# Reading a linear heat-flux profile from surface temperatures

A flat LED strip of length $L=$ 200 mm starts at the leading edge of a flat board. Air flows along it at $U=$ 1 m/s. The board downstream of the strip is adiabatic. The convective flux into the air is

$$q(s)=q_0+q_1\,s/L\quad(0<s<L),\qquad q(s)=0\quad(s>L).$$

**Task.** Infer $q_0$ and $q_1$ from the readings, then predict the surface temperature at $x_w=$ 300 mm, in the thermal wake.

The readings of $\theta=T_s-T_\infty$ were made up for this exercise and rounded:

| $x$ (mm) | $\theta$ (K) |
|---|---|
| 40 | 10.1 |
| 80 | 17.2 |
| 120 | 25.4 |
| 160 | 33.7 |

Their errors, rounding included, are independent with zero mean and standard deviation $\sigma=$ 0.2 K.

## From flux to temperature

Premises: steady laminar flow, constant properties, no radiation and no conduction along the board. The assumed air properties are $k=$ 0.026 W/(m K), $\nu=$ 16 mm²/s and $\mathrm{Pr}=$ 0.7. A wall-temperature step at $s$ is taken to give, for $x>s$, the heat-transfer coefficient

$$h=c_0\frac{k}{x}\mathrm{Pr}^{1/3}\mathrm{Re}_x^{1/2}\left[1-(s/x)^{3/4}\right]^{-1/3},\qquad \mathrm{Re}_x=Ux/\nu,$$

with assumed $c_0=$ 0.332. Superposing steps, with $z=x^{3/4}$ and $\zeta=s^{3/4}$, gives

$$x^{1/4}q=c_0k\,\mathrm{Pr}^{1/3}(U/\nu)^{1/2}\int_0^z(z-\zeta)^{-1/3}\,d\theta(\zeta).$$

Multiply by $(y-z)^{-2/3}$ and integrate over $z$ from 0 to $y$. Since $\int_\zeta^y(y-z)^{-2/3}(z-\zeta)^{-1/3}dz=2\pi/\sqrt3$, this Abel equation inverts to

$$\theta(x)=\frac{C}{k}\mathrm{Pr}^{-1/3}\mathrm{Re}_x^{-1/2}\int_0^x\frac{q(s)\,ds}{[1-(s/x)^{3/4}]^{2/3}},\qquad C=\frac{3\sqrt3}{8\pi c_0},$$

so $C=$ 0.623. Let $\xi=x/L$ and $A=C\,\mathrm{Pr}^{-1/3}\sqrt{\nu L/U}/k$. On the strip, the substitution $(s/x)^{3/4}=1-w^3$ gives

$$\theta=\sqrt\xi\,(\alpha+\beta\xi),\quad \alpha=AI_0q_0,\quad \beta=AI_1q_1,$$

$$I_n=4\int_0^1(1-w^3)^{(4n+1)/3}dw=\tfrac43B\!\left(\tfrac{4(n+1)}3,\tfrac13\right),$$

where $B$ is the beta function.

## Inferring the fluxes

Let $S_m=\sum_i\xi_i^m$ and $D=S_1S_3-S_2^2$. Least squares gives

$$\alpha=\sum_i\frac{\sqrt{\xi_i}(S_3-S_2\xi_i)}{D}\theta_i,\qquad \beta=\sum_i\frac{\sqrt{\xi_i}(S_1\xi_i-S_2)}{D}\theta_i.$$

Squaring and multiplying these coefficients, then summing, gives

$$\mathrm{var}\,\alpha=\frac{\sigma^2S_3}{D},\quad \mathrm{var}\,\beta=\frac{\sigma^2S_1}{D},\quad \mathrm{cov}(\alpha,\beta)=-\frac{\sigma^2S_2}{D}.$$

Dividing by $AI_0$ and $AI_1$ yields

- $q_0=$ 101 ± 2.6 W/m²
- $q_1=$ 197 ± 5.5 W/m²

These are standard errors at fixed $A$. Because the inferred $q_0$ and $q_1$ are proportional to $\sqrt U$, a small relative error $\varepsilon$ in air speed shifts both by a relative $\varepsilon/2$.

## Predicting the wake

For $\xi_w=x_w/L>1$ the integral stops at the end of the strip:

$$\theta_w=a\alpha+b\beta,\qquad a=\frac{J_0}{I_0\sqrt{\xi_w}},\quad b=\frac{J_1}{I_1\sqrt{\xi_w}},$$

$$J_n=\int_0^1u^n\left[1-(u/\xi_w)^{3/4}\right]^{-2/3}du.$$

Error propagation with the covariance gives

$$\sigma_w^2=\frac{\sigma^2}{D}\left(a^2S_3-2abS_2+b^2S_1\right).$$

The result is $\theta_w=$ 13.0 ± 0.063 K. Dropping the covariance would inflate the error to 0.25 K. The factor $A$ has cancelled, so an error in the assumed $k$, or in a speed common to readings and prediction, changes the inferred fluxes but leaves the predicted wake temperature unchanged.

The position $x$ in the wake is varied in the plot of the predicted $\theta$, starting a little behind the end of the strip, with the four readings, $L=$ 200 mm and $U=$ 1 m/s held fixed. The surface cools steeply at first and ever more slowly downstream; the marked point is the prediction at $x_w=$ 300 mm.

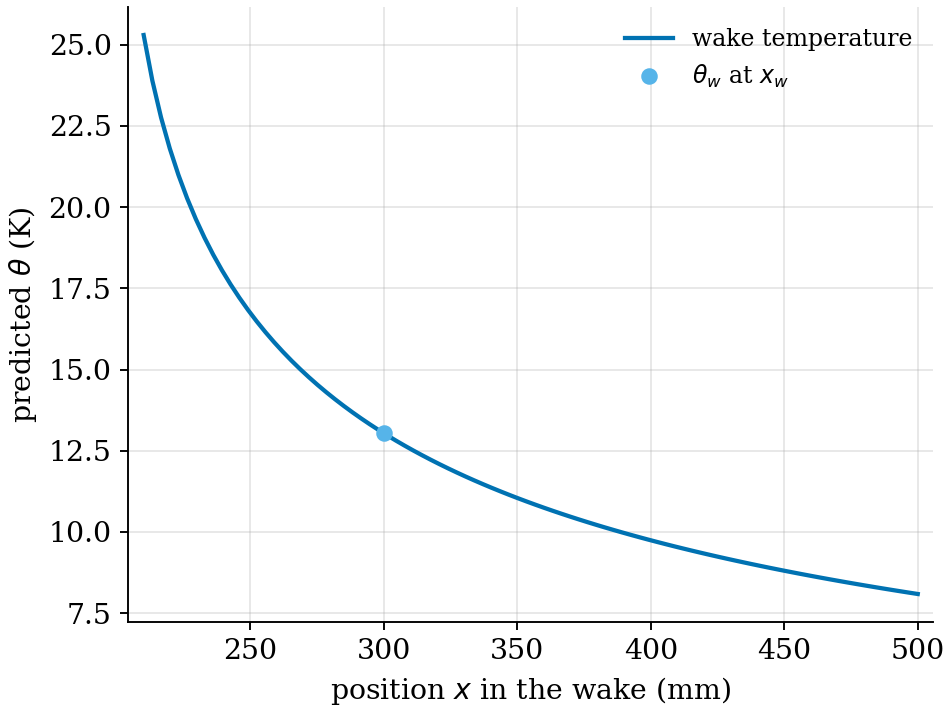

